# Additivity in the effective-resistance formula

A product $b$ is about to see scanner $a$ for the first time. Past runs on other pairs predict its offset, and the variance of that prediction is a network resistance. The formula assumes that scanner and product offsets add. This page drops that assumption and derives what it costs.

## The formula and its premises

Run $k$, on tool $i$ with product $j$, gives the reading

$$y_k = t_i + p_j + \varepsilon_k .$$

The offsets $t_i$ and $p_j$ are constant in time. The noise terms $\varepsilon_k$ have mean zero and variance $\sigma^2$, and they are uncorrelated. The target is $\theta = t_a + p_b$, for a pair that has not been run.

Take a linear estimate $\hat\theta = \sum_k w_k y_k$. It is unbiased for all values of the offsets if and only if

- the weights of the runs on each tool sum to 1 for tool $a$ and to 0 for every other tool;
- the weights of the runs of each product sum to 1 for product $b$ and to 0 for every other product.

Now draw each tool and each product as a node and each run as a one-ohm resistor. Read $w_k$ as the current from the tool node to the product node. The two conditions then say that one unit of current enters at $a$, leaves at $b$, and is conserved elsewhere.

The variance is $\sigma^2\sum_k w_k^2$, which is $\sigma^2$ times the dissipated power. By Thomson's principle the smallest power among all unit flows is the effective resistance $R_{ab}$. By the Gauss–Markov theorem least squares attains this minimum, so

$$\operatorname{Var}(\hat\theta) = \sigma^2 R_{ab}.$$

If $a$ and $b$ are not connected, no unit flow joins them and no unbiased linear estimate exists. The convention $R_{ab}=\infty$ records this. The error against the reading of a single new run has variance $\sigma^2 R_{ab}+\sigma^2$, because that run brings its own noise.

## Where additivity enters

Additivity is used in the target and in the past runs:

1. **The target.** $\theta$ contains nothing beyond $t_a$ and $p_b$, so past runs can carry all of it.
2. **The past runs.** Each run differs from $t_i+p_j$ by its noise alone. Runs of the same pair then have uncorrelated errors, so $n$ repeats are $n$ resistors in parallel, with resistance $1/n$.

To drop the assumption, give each pair its own interaction $g_{ij}$:

$$y_k = t_i + p_j + g_{ij} + \varepsilon_k,\qquad \theta = t_a + p_b + g_{ab}.$$

The $g_{ij}$ are random with mean zero and variance $\tau^2$. They are uncorrelated with each other and with the noise, and each is the same in all runs of its pair. The other premises stay.

## The first correction

Since the $g_{ij}$ have mean zero, the conditions on the weights are unchanged. Let $n_{ij}$ be the number of runs of a pair and $W_{ij}$ the sum of their weights. For given $W_{ij}$, equal weights within the pair minimise the noise, which leaves $\sigma^2 W_{ij}^2/n_{ij}$. The interaction adds $\tau^2 W_{ij}^2$, because it is common to all runs of the pair. The unseen $g_{ab}$ adds $\tau^2$. The variance of the prediction error $\hat\theta-\theta$ is therefore

$$V = \tau^2 + \sum_{ij} W_{ij}^2\left(\frac{\sigma^2}{n_{ij}} + \tau^2\right),$$

where the sum runs over the pairs that have been tried.

**Ordinary least squares.** Its weights are the currents $F_{ij}$ of the original network, which do not depend on $\tau$. Hence

$$V_{\rm LS} = \sigma^2 R_{ab} + \tau^2\Big(1 + \sum_{ij} F_{ij}^2\Big).$$

The second term is the correction. For these weights there are no higher orders in $\tau^2$.

**Best weights.** If $\sigma$ and $\tau$ are known, the flow can be chosen again to minimise $V$. The sum in $V$ is the power in a network where each tried pair has resistance $\sigma^2/n_{ij}+\tau^2$. The interaction is thus a resistor in series with each bundle of repeats, and the minimum $V_{\rm opt}$ is $\tau^2$ plus the effective resistance of this new network.

The first-order term is the same as for least squares. A small change of $\tau^2$ changes the currents by a flow without source or sink. The resulting change of power is twice the sum of voltage drop times current change, and this vanishes by Kirchhoff's voltage law. What remains is the explicit dependence on $\tau^2$, with the currents held at $F_{ij}$.

## Size for a newly qualified scanner

Consider a model fab with a new scanner N and an established scanner S. Product P has run on S and is now due on N. Products A and B have run on both. The readings are overlay offsets along one axis.

| Pair | Runs |
|---|---|
| N with A | 12 |
| N with B | 4 |
| S with A | 60 |
| S with B | 20 |
| S with P | 50 |

The assumed run noise is $\sigma =$ 1.0 nm and the assumed interaction is $\tau =$ 0.3 nm.

Current goes from N to S through A or through B, then from S to P. The two branches have resistances

$$r_A = \frac1{n_{NA}}+\frac1{n_{SA}},\qquad r_B = \frac1{n_{NB}}+\frac1{n_{SB}},$$

which are 0.100 and 0.300 ohm. They share the unit current as

$$F_A = \frac{r_B}{r_A+r_B},\qquad F_B = \frac{r_A}{r_A+r_B},$$

that is, 0.750 and 0.250. In terms of pair means the least-squares prediction is

$$\hat\theta = F_A(\bar y_{NA}-\bar y_{SA}) + F_B(\bar y_{NB}-\bar y_{SB}) + \bar y_{SP}.$$

The effective resistance is

$$R = \frac{r_A r_B}{r_A+r_B} + \frac1{n_{SP}},$$

or 0.0950 ohm. Each branch current passes through two pairs and the full current passes through S with P, so the correction is

$$\Delta V = \tau^2\left(2 + 2F_A^2 + 2F_B^2\right).$$

| Quantity | Additive model | With interaction, least squares |
|---|---|---|
| Variance of the prediction error (nm²) | 0.0950 | 0.388 |
| Its standard deviation (nm) | 0.308 | 0.622 |
| Standard deviation against the first reading (nm) | 1.05 | 1.18 |

The correction is 0.292 nm², or 3.08 times the term it corrects. The two terms are equal at $\tau = \sigma\sqrt{R/(2+2F_A^2+2F_B^2)}$, which is 0.171 nm here. The assumed interaction lies above that value.

Choosing the best weights lowers the variance from 0.388 to 0.377 nm². Here reweighting removes 3.64 percent of the correction.

## What to do with the next qualification runs

**More repeats of the same pairs.** Multiply all run counts by $k$. Then $R$ falls to $R/k$, while the currents and $\Delta V$ stay as they are. With unlimited runs of all five pairs, even the best weights leave $V_{\rm opt}=3\tau^2$, which is 0.270 nm² in this model.

How far can repeats alone lower the variance of the prediction error? The plot shows this variance against the factor $k$ by which all run counts in the table are multiplied, with $\sigma =$ 1.0 nm and $\tau =$ 0.3 nm held fixed. In the additive model it falls towards zero, whereas with interaction it levels off at $\Delta V$ for least squares and at $3\tau^2$ for the best weights.

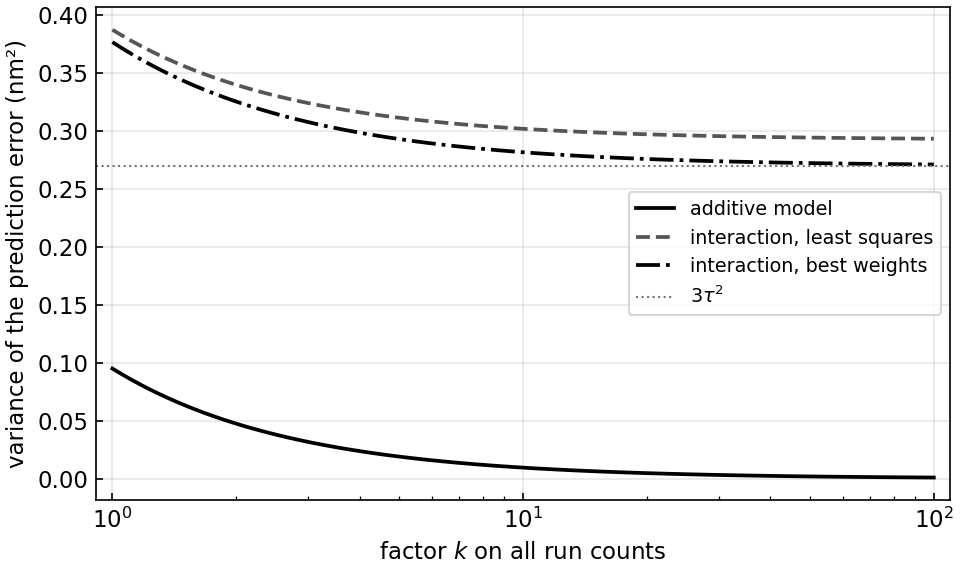

**More shared products.** Let N and S share $m$ products through branches of equal resistance. Each branch carries $1/m$, and the correction becomes

$$\Delta V = \tau^2\left(2+\frac2m\right).$$

As long as the branches stay equal, new shared products therefore lower the correction, towards $2\tau^2$. That remainder comes from the interaction of S with P, which enters with full weight, and from the interaction of N with P, which no past run contains.